# Trap position from the bias dependence of telegraph times

A trap that alternately captures and emits one electron in an oxide gap is taken to switch the current through the gap between two levels. Let the trap be in equilibrium with the electron-injecting electrode, at distance $x$ from it, and let the voltage $V$ produce a uniform field across the gap of width $L$. The mean capture time $\tau_c$ and the mean emission time $\tau_e$ then obey

$$\frac{d}{dV}\ln\frac{\tau_c}{\tau_e}=-\frac{q\,x}{L\,kT},\tag{1}$$

where $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $T$ is the temperature.

## At "electron-injecting electrode": signs and premises

Electrode 1 fills $z<0$, electrode 2 fills $z>L$, and the trap lies at $z=x$. In a cell with an interrupted filament, the end of the filament is modelled as one of these electrodes. The gap voltage is defined through the Fermi levels of the two electrodes,

$$\mu_1-\mu_2=qV.\tag{2}$$

For $V>0$ electrode 2 is the positive one and electrode 1 injects electrons. The derivation uses five premises, which are also the range of validity of (1).

- **P1.** The electrodes are ideal conductors with unbounded plane faces. The oxide is a homogeneous linear dielectric with a principal axis along $z$. Apart from the charge of the trap, its space charge does not change with $V$ or with time.
- **P2.** The trap is a point defect at a fixed position. It has two charge states: empty, with charge $Q_0$, and filled, with charge $Q_0-q$. The voltage changes their energies through the electrostatic potential at the trap and in no other way.
- **P3.** The defect and the surrounding lattice thermalise between transitions, so that at fixed $V$ each transition has a constant probability per unit time.
- **P4.** The trap exchanges electrons with electrode 1 and with no other reservoir. The electrons of that electrode have a Fermi distribution and share with the lattice one temperature $T$, independent of $V$.
- **P5.** The current that reveals the state of the trap flows by another path, and $V$ is the same in both states. Every transition is resolved, and it is known which current level belongs to the filled trap.

## At $\tau_c$ and $\tau_e$: which time belongs to which state

The capture time is the wait for a capture, so it is spent in the *empty* state. The emission time is spent in the *filled* state.

Let $r_c$ be the capture rate of an empty trap and $r_e$ the emission rate of a filled one. By P3, the probability $P(t)$ that an empty trap has not yet captured after a time $t$ obeys $dP/dt=-r_cP$, with $P(0)=1$. The dwell time therefore has the density $-dP/dt=r_ce^{-r_ct}$. The same argument holds for the filled state, and the means are

$$\tau_c=\int_0^\infty t\,r_ce^{-r_ct}\,dt=\frac1{r_c},\qquad \tau_e=\frac1{r_e}.\tag{3}$$

The probability $f$ that the trap is filled obeys $df/dt=r_c(1-f)-r_ef$. Setting the derivative to zero gives

$$\frac{\tau_c}{\tau_e}=\frac{r_e}{r_c}=\frac{1-f}{f}.\tag{4}$$

The ratio of the two times is thus fixed by the stationary occupation, $f=\tau_e/(\tau_c+\tau_e)$. This step needs stationarity and has made no use of P4.

## At "in equilibrium": with what, in a biased cell

By (2), the two electrodes are out of equilibrium with each other whenever $V\neq0$. By P4, however, the trap exchanges electrons with just one of them. Trap, lattice and electrode 1 form a system with one temperature and one Fermi level, to which the grand canonical distribution applies. Electrode 2 enters as a boundary condition on the electrostatic potential.

Let $Z_{\rm emp}$ and $Z_{\rm fil}$ be the partition functions of the two charge states at fixed $V$, summed over spin, orbital and vibrational states. The filled state holds one more electron, so the statistical weights are $Z_{\rm emp}$ and $Z_{\rm fil}\,e^{\mu_1/kT}$. Define the trap level by

$$E_T=-kT\ln\frac{Z_{\rm fil}}{Z_{\rm emp}}.$$

The ratio of the weights is $(1-f)/f=e^{(E_T-\mu_1)/kT}$, and (4) becomes

$$\ln\frac{\tau_c}{\tau_e}=\frac{E_T-\mu_1}{kT}.\tag{5}$$

The level $E_T$ is a difference of free energies between two relaxed states. Degeneracies $g_{\rm emp}$ and $g_{\rm fil}$ appear as factors in the partition functions and contribute $-kT\ln(g_{\rm fil}/g_{\rm emp})$ to it. This term contains no $V$, so a degeneracy factor moves the logarithm in (5) by a constant and leaves its slope unchanged.

## At the ratio: where the barriers have gone

Equation (5) contains neither a tunnelling probability nor an activation barrier, and writing out the rates shows how these cancel. Let $\rho(E)$ be the density of states of electrode 1 and $n(E)=1/[1+e^{(E-\mu_1)/kT}]$ their occupation. Let $w_c(E)$ be the rate of transfer from an occupied state of energy $E$ to the empty trap. Let $w_e(E)$ be the rate of the reverse transfer when that state is vacant. Then

$$r_c=\int\rho\,n\,w_c\,dE,\qquad r_e=\int\rho\,(1-n)\,w_e\,dE.\tag{6}$$

For a lattice in thermal equilibrium, the principle of detailed balance gives $w_e/w_c=e^{(E_T-E)/kT}$. The Fermi function gives $(1-n)/n=e^{(E-\mu_1)/kT}$. The energy $E$ drops out of the product of these two ratios:

$$(1-n)\,w_e=e^{(E_T-\mu_1)/kT}\,n\,w_c.$$

The two integrands in (6) are proportional at every energy, so the integrals stand in the same proportion, which is (5) again.

As a model of transfer with lattice relaxation, take

$$w_{c,e}=A(E,V)\exp\left[-\frac{\big(\lambda\pm(E_T-E)\big)^2}{4\lambda kT}\right],$$

with the upper sign for capture, a relaxation energy $\lambda$ and a tunnelling factor $A$. The two squares differ by $4\lambda(E_T-E)$, so these rates satisfy detailed balance for any $\lambda>0$ and any $A$. Multiplying $A$ by a function $a(V)$ adds $-d\ln a/dV$ to the slopes of both $\ln\tau_c$ and $\ln\tau_e$. The slope of either time taken alone therefore needs a model of the rates before it yields $x$. The slope of their ratio needs none.

## At $x/L$: how far the level moves

Choose electrode 1 as the zero of electrostatic potential, so that $\mu_1$ is the same at every voltage. Count the self-energy that the defect would have in an unbounded oxide as part of its internal free energy. Poisson's equation is linear, so the remaining potential at a trap of charge $Q$ is a sum of three parts:

$$\varphi=V\,\frac{x}{L}+\varphi_0+G\,Q.\tag{7}$$

The first part is the solution $Vz/L$ of Laplace's equation with the boundary values $0$ and $V$, evaluated at the trap. The second comes from the fixed space charge and the contact potential difference. The third is the image potential, produced by the charge that $Q$ induces on the electrodes. Its coefficient $G$ depends on $x$, $L$ and the permittivity. By P1, neither $\varphi_0$ nor $G$ depends on $V$.

The work needed to change the charge of the trap from $Q_0$ to $Q_0-q$ at fixed $V$ is

$$W=\int_{Q_0}^{Q_0-q}\varphi\,dQ=-qV\frac{x}{L}-q\varphi_0+\frac G2\left(q^2-2qQ_0\right).\tag{8}$$

By P2, $E_T$ is $W$ plus an internal free-energy difference that contains no $V$. Collecting all the voltage-independent terms into a constant $\Delta_0$ gives

$$E_T-\mu_1=\Delta_0-qV\frac{x}{L}.\tag{9}$$

The constant $\Delta_0$ is the height of the level above the Fermi level at zero bias. It absorbs the built-in field, the image energy, the degeneracies and the charge $Q_0$. Donors and acceptors therefore shift at the same rate. The word "uniform" in the statement of (1) refers to the part of the field produced by $V$, since a nonuniform field from fixed charge enters through $\varphi_0$.

The factor $x/L$ also follows from the charge that flows in the external circuit. By Green's reciprocity theorem, an added charge $-q$ at $x$ induces $qx/L$ on electrode 2 and $q(1-x/L)$ on electrode 1. The departure of the electron has left $+q$ on electrode 1, so the voltage source must move the charge $qx/L$ from electrode 1 to electrode 2. In doing so it performs the work $qVx/L$, the amount by which (9) lowers the cost of capture.

## At the derivative: the result and its content

Inserting (9) into (5) gives a straight line in $V$:

$$y(V)\equiv\ln\frac{\tau_c}{\tau_e}=\frac{\Delta_0}{kT}-\frac{qx}{LkT}\,V.\tag{10}$$

Since $\Delta_0$, $x$, $L$ and $T$ do not depend on $V$, differentiation gives (1). The sign says that raising $V$ lowers the level relative to $\mu_1$, so that the trap spends a larger share of the time filled.

Write $m=dy/dV$ for the slope and $V_*$ for the voltage at which the two times are equal. Then

$$\frac xL=-\frac{kT}{q}\,m,\qquad \Delta_0=qV_*\frac xL.\tag{11}$$

The slope gives the fraction $x/L$ without any knowledge of the permittivity, and a length follows once $L$ is supplied. Because $0<x<L$, the premises require $-q/kT<m<0$. A slope outside this interval, or a curved $y(V)$, contradicts at least one of them.

## At the minus sign: which electrode is the partner

Let the trap exchange electrons with electrode 2 instead, with $x$ still measured from electrode 1. Then $\mu_2$ replaces $\mu_1$ in (5). Equations (2) and (9) give $E_T-\mu_2=\Delta_0+qV(1-x/L)$, and hence

$$\frac{d}{dV}\ln\frac{\tau_c}{\tau_e}=+\frac{q\,(L-x)}{L\,kT}.\tag{12}$$

In both (1) and (12), the quantity $|m|kT/q$ is the distance from the partner electrode as a fraction of $L$. The sign identifies the partner, provided that the current levels are correctly assigned.

Interchanging the two assignments turns $y$ into $-y$. A trap at $x$ that exchanges with electrode 1 then shows the slope of a trap at $L-x$ that exchanges with electrode 2. The last clause of P5 removes this ambiguity.

## At "uniform field": what the slope measures in a stack

Relax P1 to allow a relative permittivity $\varepsilon(z)$ along the field, between electrodes a distance $D$ apart. The applied voltage adds no space charge, so by Gauss's law the displacement it produces is independent of $z$. Its field is therefore proportional to $1/\varepsilon(z)$, and $x/L$ in (7) to (11) is replaced by

$$\eta=\frac{\int_0^x dz/\varepsilon(z)}{\int_0^D dz/\varepsilon(z)}.\tag{13}$$

The slope measures this fraction of the voltage: $\eta=-mkT/q$. For an oxide of thickness $L$ and permittivity $\varepsilon$, separated from electrode 2 by a layer of thickness $\ell$ and permittivity $\varepsilon_i$, a trap inside the oxide lies at

$$x=\eta\left(L+\ell\,\frac{\varepsilon}{\varepsilon_i}\right).\tag{14}$$

## At P4: how much exchange with the other electrode is tolerable

Return to the single oxide and let both electrodes exchange electrons with the trap, each with a Fermi distribution at temperature $T$. The rates add, so that $r_c=r_{c1}+r_{c2}$ and $r_e=r_{e1}+r_{e2}$. The argument following (6) applies to each electrode separately and gives $r_{cj}=r_{ej}\,e^{-(E_T-\mu_j)/kT}$ for $j=1,2$.

Define the branching ratio of emission, $b=r_{e2}/r_{e1}$. By (2), the corresponding ratio for capture is $r_{c2}/r_{c1}=b\,e^{-qV/kT}$. Equation (4) still holds, and it now yields

$$y=\frac{E_T-\mu_1}{kT}+\delta,\qquad \delta=\ln\frac{1+b}{1+b\,e^{-qV/kT}}.\tag{15}$$

For $V\ge0$ the denominator lies between $1$ and $1+b$, so

$$0\le\delta\le\ln(1+b).\tag{16}$$

A small $b$ thus guarantees a small departure from (10). A small capture ratio does not, because it is smaller than $b$ by the factor $e^{-qV/kT}$. A trap can receive nearly all its electrons from electrode 1 and still have a large $\delta$, if it passes most of them on to electrode 2.

## At "mean": the precision of a finite record

Suppose that $N$ dwell times of each kind are recorded at each voltage. By P3 they are independent and exponentially distributed. The ratio $\theta$ of a sample mean to the true mean then has the gamma density $N^N\theta^{N-1}e^{-N\theta}/\Gamma(N)$, whose moments are

$$\langle\theta^p\rangle=\frac{\Gamma(N+p)}{\Gamma(N)\,N^p}.$$

The first two derivatives of $\ln\langle\theta^p\rangle$ at $p=0$ are the mean and the variance of $\ln\theta$. They equal $\psi(N)-\ln N$ and $\psi'(N)$, where $\psi$ is the digamma function. In the estimate of $y$ the two mean offsets cancel and the two variances add, so the estimate is unbiased and has the variance $\sigma_y^2=2\psi'(N)$.

For readings $y_i$ at voltages $V_i$ with mean $\bar V$, the least-squares slope is

$$m=\frac1S\sum_i(V_i-\bar V)\,y_i,\qquad S=\sum_i(V_i-\bar V)^2.\tag{17}$$

The $y_i$ are independent, so $m$ has the variance $\sigma_y^2/S$. With $V_i$, $T$ and $L$ taken as known, (11) gives the standard deviation of the position:

$$\sigma_x=\frac{LkT}{q}\sqrt{\frac{2\psi'(N)}{S}}.\tag{18}$$

Equation (17) also turns (16) into a bound on the position error. Let all $V_i\ge0$, and let $b\le b_{\max}$ at each of them. The positive and the negative weights $V_i-\bar V$ have equal total magnitude. The change of slope is therefore bounded by the case in which $\delta$ takes its upper limit on one side of $\bar V$ and vanishes on the other:

$$|\Delta x|\le\frac{LkT}{q}\,\frac{\sum_i|V_i-\bar V|}{2S}\,\ln(1+b_{\max}).\tag{19}$$

## In numbers: a TiO₂ cell at 250 K

Model the gap as a slab of rutile with its $c$ axis along $z$ and an assumed width $L$ = 4 nm, and adopt P1 to P5. The times in the table are invented readings for this model cell, each standing for the mean of $N$ = 400 dwell times. The results belong to the model.

| $V$ (V) | $\tau_c$ (ms) | $\tau_e$ (ms) | $y=\ln(\tau_c/\tau_e)$ | $f$ |
|---|---|---|---|---|
| 0.10 | 41.0 | 8.0 | 1.634 | 0.16 |
| 0.15 | 26.0 | 9.4 | 1.017 | 0.27 |
| 0.20 | 17.5 | 13.7 | 0.245 | 0.44 |
| 0.25 | 11.0 | 17.5 | -0.464 | 0.61 |
| 0.30 | 7.4 | 21.5 | -1.067 | 0.74 |

At this temperature $kT/q$ = 21.5 mV, so an admissible slope has a magnitude below 46.4 V⁻¹. Each $y_i$ has the standard deviation $\sigma_y$ = 0.071. Equation (17) gives $m$ = -13.8 V⁻¹, with a standard deviation of 0.4 V⁻¹. The slope is negative and within the admissible interval, as exchange with the injecting electrode requires.

Equation (11) gives $x/L$ = 0.297. With (18), the distance of the trap from the injecting electrode is

**$x$ = 1.19 ± 0.04 nm.**

The compiled lattice constant of rutile is $c$ = 2.95889 Å (Burdett 1987, at 295 K). Taken unchanged at the temperature of the cell, it puts the trap 4.0 lattice periods from the electrode.

The fitted line passes through the mean point $(\bar V,\bar y)$ and crosses zero at $V_*=\bar V-\bar y/m$ = 0.220 V. By (11), the level at zero bias lies $\Delta_0$ = 65 meV above the Fermi level.

Equation (11) reads the position of the trap from the slope of the line (10), which is plotted with the five readings at $T$ = 250 K. A line through the same zero crossing $V_*$ would be horizontal for a trap at electrode 1 and would reach the limiting slope $-q/kT$, also drawn, for a trap at $x=L$. The fitted line lies between these limits, and its slope is the fraction $x/L$ = 0.297 of the steepest one.

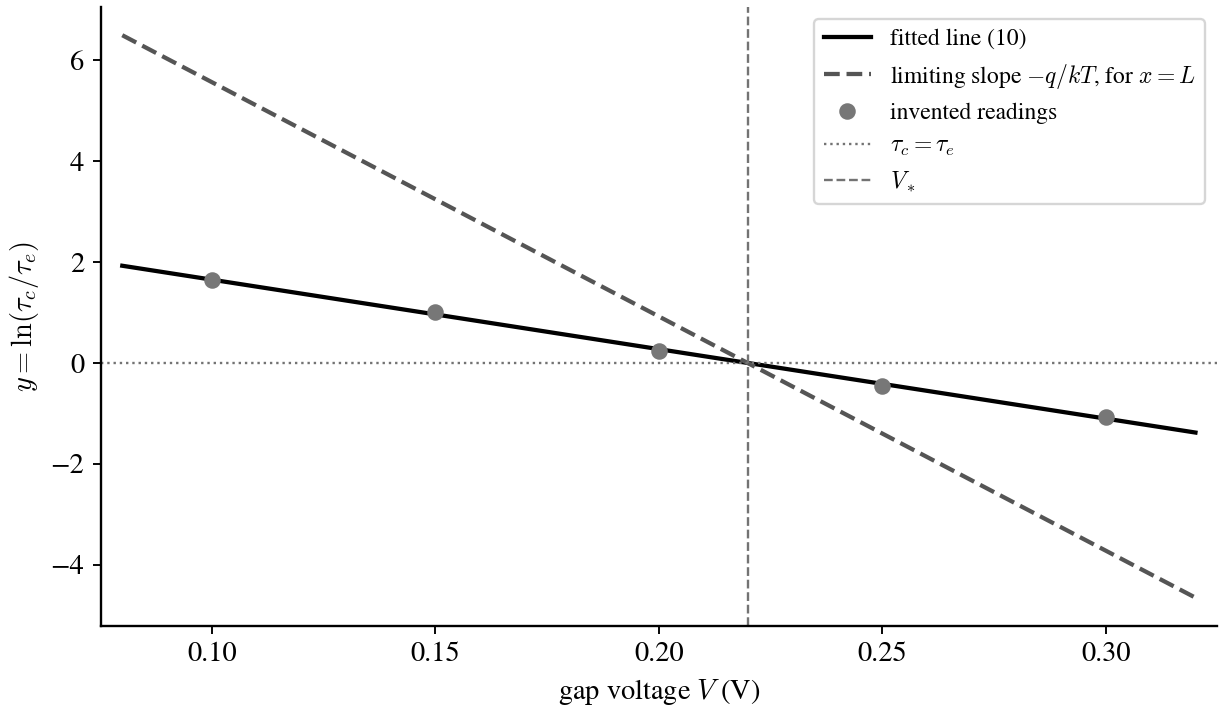

If P4 is relaxed, the bound (19) stays below $\sigma_x$ as long as the branching ratio $b$ is below 0.077 at all five voltages.

If P1 is relaxed, the permittivity enters through (14). Take the compiled static value along $c$, $\varepsilon$ = 170 (Crystal data cards, temperature not stated), as valid for the slab. Insert before electrode 2 a layer with an assumed thickness $\ell$ = 0.5 nm and an assumed permittivity $\varepsilon_i$ = 50. This layer takes as much voltage as 1.7 nm of the oxide. The same readings then give the same voltage fraction, $\eta$ = 0.297, but place the trap at $x$ = 1.69 nm, a displacement of 13 times the standard deviation found for the uniform gap.